Worked problem: survival of O⁻ leaving a Cs-covered metal

PROBLEM

Oxygen atoms of mass M = 16 amu are sputtered from a Cs-covered metal with kinetic energy E = 20 eV. Each can take an electron from the metal and leave as O⁻. The distance z is measured outward from the image plane and the polar angle θ from the surface normal. The elementary charge is e > 0.

Premises:

1. The surface is a flat conductor with a wide conduction band at zero temperature. The Cs layer enters through the uniform work function φ.
2. The atom has one nondegenerate affinity level, empty (O) or filled (O⁻), bound by A < φ at infinite distance. The ion has the classical image energy. The energy of the neutral atom does not depend on z.
3. Resonant tunnelling gives the level a half-width at half maximum Δ(z) = Δ₀ exp(−gz). Its occupation obeys a rate equation, with the occupation of the metal states taken at the centre of the level.
4. The particle moves on a straight line with constant normal speed v. Motion parallel to the surface does not affect the electron transfer.

The following round parameters are assumed, so all numerical results are those of the model:

affinity A = 1.5 eV
work function φ = 2.3 eV
half-width at the image plane Δ₀ = 2.0 eV
decay constant g = 1.0 Å⁻¹
starting distance z₀ = 1.0 Å

(a) Find the distance z_c at which the affinity level crosses the Fermi level.
(b) Derive the probability that an ion filled up to z_c survives to infinity. Evaluate it for emission along the normal.
(c) Check the filling at z_c for a particle that starts neutral at z₀.
(d) Find the dependence on energy and angle, and the survival at θ = 45°. If all oxygen particles together follow a cosine law at energy E, find the ion fraction and the angle at which the ion intensity has halved.
(e) Represent other Cs coverages by the assumed work functions 2.0, 3.0 and 3.5 eV, with the other data unchanged. Repeat (b) and (c).
(f) For normal emission, bound the change in survival when the image force is allowed to slow the ion.

SOLUTION

(a) Level crossing

A charge −e at z has an image +e at −z, a distance 2z away. The force on the ion is

F(z) = −e²/[4πε₀(2z)²] = −K/z²,  K = e²/(16πε₀) = 3.60 eV·Å.

The potential energy, zero at infinity, is the integral of F from z to ∞, namely −K/z. The ion is lowered by K/z and the neutral atom is not, so the affinity level lies at −A − K/z relative to the vacuum level. The Fermi level lies at −φ. The height of the level above the Fermi level is therefore

η(z) = φ − A − K/z.  (1)

This rises monotonically from negative values to φ − A > 0. It has one zero:

z_c = K/(φ − A) = e²/[16πε₀(φ − A)].  (2)

With the data,

z_c = (3.60 eV·Å)/(0.80 eV) = 4.50 Å.

For z < z_c the level faces filled metal states. For z > z_c it faces empty ones.

(b) Survival beyond the crossing

A level of energy η and half-width Δ has the amplitude exp[−i(η − iΔ)t/ħ] for t > 0. The squared modulus of its Fourier transform is a Lorentzian of half-width Δ. The probability, the squared modulus of the amplitude itself, decays as exp(−2Δt/ħ). The tunnelling rate is thus

Γ(z) = 2Δ(z)/ħ.

Let P be the probability that the level is filled, and f the occupation of the metal states at the level's energy. Capture proceeds at the rate Γf(1 − P) and loss at the rate Γ(1 − f)P. Their difference is Γ(f − P). With dz = v dt,

v dP/dz = (2Δ₀/ħ) exp(−gz) (f − P).  (3)

At zero temperature, (1) gives f = 1 for z < z_c and f = 0 for z > z_c. Define the speed

v₀ = 2Δ₀/(ħg).

Beyond the crossing, (3) becomes d(ln P)/dz = −(v₀/v) g exp(−gz). Integration from z_c gives

P(z) = P(z_c) exp[−(v₀/v)(exp(−gz_c) − exp(−gz))].  (4)

Put P(z_c) = 1 and let z → ∞:

P∞ = exp[−(2Δ₀/(ħgv)) exp(−gz_c)] = exp(−v_c/v),  (5)

where v_c = v₀ exp(−gz_c). Equation (5) holds under premises 1–4 for a level that is filled at the crossing.

Numbers for θ = 0:

v = √(2E/M) = √[2 × 3.20 × 10⁻¹⁸ J/(2.66 × 10⁻²⁶ kg)] = 1.55 × 10⁴ m/s

v₀ = 2 × 2.0 eV/(6.58 × 10⁻¹⁶ eV·s × 1.00 × 10¹⁰ m⁻¹) = 6.08 × 10⁵ m/s

gz_c = 4.50, so v_c = 6750 m/s

The exponent is a = v_c/v = 0.435, and

P∞ = exp(−0.435) = 0.647.

The exponent is also a ratio of two times. At the crossing Δ(z_c) = 22.2 meV, so the ion's lifetime there is ħ/[2Δ(z_c)] = 1.48 × 10⁻¹⁴ s. The width falls by one e-fold in the time 1/(gv) = 6.44 × 10⁻¹⁵ s. The second time divided by the first is a.

(c) Filling before the crossing

For z < z_c, put f = 1 in (3). The vacancy 1 − P then obeys the same equation as P does outside. Starting from P(z₀) = 0, with z₀ < z_c, the vacancy left at the crossing is

δ = 1 − P(z_c) = exp[−(v₀/v)(exp(−gz₀) − exp(−gz_c))].  (6)

By (4), the final ion probability for this start is (1 − δ) exp(−v_c/v). Hence δ is the fraction by which it falls short of (5). A start with P(z₀) > 0 multiplies δ by 1 − P(z₀), so the neutral start is the least favourable one.

Here the exponent in (6) is −14.0, and

δ = 8.7 × 10⁻⁷.

To within this fraction, the outgoing charge state is independent of the initial one. A smaller normal speed makes δ smaller still.

(d) Energy and angle

The normal speed is v = √(2E/M) cos θ. Define E_c = Mv_c²/2. Then (5) reads

P∞(E, θ) = exp[−√(E_c/E)/cos θ],  E_c = 3.78 eV.  (7)

Survival rises with energy and falls toward grazing emission. Along the normal, half of the ions survive at E = E_c/(ln 2)² = 7.87 eV.

At E = 20 eV, √(E_c/E) equals the value a found in (b). For θ = 45°,

P∞ = exp(−0.435/0.707) = 0.541.

Write μ = cos θ. A cosine law puts the fraction 2μ dμ of all particles into dμ, with 0 < μ ≤ 1. The ion fraction is the average of (7) with this weight. Substituting u = 1/μ,

⟨P⟩ = 2 ∫₀¹ μ exp(−a/μ) dμ = 2 ∫₁^∞ u⁻³ exp(−au) du = 2E₃(a).  (8)

The last integral defines the exponential integral E₃. Its value gives ⟨P⟩ = 0.488.

The ion intensity per solid angle, relative to its value on the normal, is

J(θ)/J(0) = μ exp(a − a/μ).

Set this equal to 1/2 and put w = a/μ. Then w exp(w) = 2a exp(a). With W the principal branch of the Lambert function, the inverse of w exp(w), the half-intensity angle θ_h follows from

cos θ_h = a/W(2a exp(a)).  (9)

The result is θ_h = 50.3°, against 60° for the cosine law. The ion distribution is the narrower one, because oblique ions stay longer within tunnelling range.

(e) Work function

From (2), dz_c/dφ = −z_c/(φ − A). Differentiating ln P∞ = −(v₀/v) exp(−gz_c) at fixed Δ₀, g and v gives

d(ln P∞)/dφ = −(v_c/v) g z_c/(φ − A).  (10)

This is negative. A lower work function moves the crossing outward, where the level is narrower and less loss remains. At φ = 2.3 eV the slope is −2.45 eV⁻¹.

Equations (2), (5) and (6) give, for θ = 0 and E = 20 eV:

φ (eV) | z_c (Å) | v_c (m/s) | P∞ | δ
2.0 | 7.20 | 454 | 0.971 | 5.8 × 10⁻⁷
2.3 | 4.50 | 6750 | 0.647 | 8.7 × 10⁻⁷
3.0 | 2.40 | 5.51 × 10⁴ | 0.0287 | 2.0 × 10⁻⁵
3.5 | 1.80 | 1.00 × 10⁵ | 0.00155 | 3.6 × 10⁻⁴

In each row z_c > z₀ and δ is below one part in a thousand, so (5) applies to that accuracy. Lowering φ from 3.5 to 2.0 eV raises the survival by a factor of 626.

The survival probability P∞ from (2) and (5) is plotted on a logarithmic scale against φ for normal emission at E = 5, 20 and 80 eV, with A, Δ₀ and g unchanged. It stays close to 1 up to about φ = 2.0 eV and then falls steeply as the crossing moves inward, where the level is broader. Each fourfold rise in energy halves −ln P∞, so the slowest ions are the most sensitive to the work function.

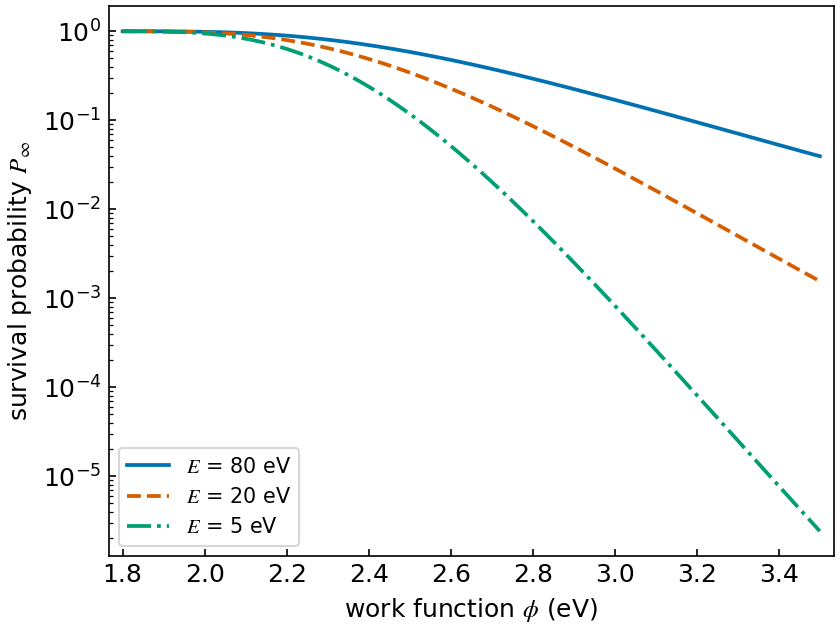

(f) Slowing by the image force

Return to φ = 2.3 eV and P(z_c) = 1. Drop the constant speed of premise 4, and let E and v be the ion's energy and speed at infinity. A surviving ion is charged along the whole path beyond z_c, so its kinetic energy at z is E + K/z. Its local speed is

v(z) = v √[1 + K/(Ez)].

For z > z_c, (2) gives 0 < K/z < φ − A. The local speed therefore lies between v and v √[1 + (φ − A)/E]. The survival is now P′ = exp[−∫ Γ(z) dz/v(z)], integrated from z_c to ∞. Inserting the two limiting speeds gives

exp(−a) < P′ < exp[−a/√(1 + (φ − A)/E)].  (11)

With (φ − A)/E = 0.040, the bounds are 0.6474 < P′ < 0.6529. Numerical integration gives P′ = 0.6521. At the same final energy, the upper bound exceeds the constant-speed result (5) by 0.85 %.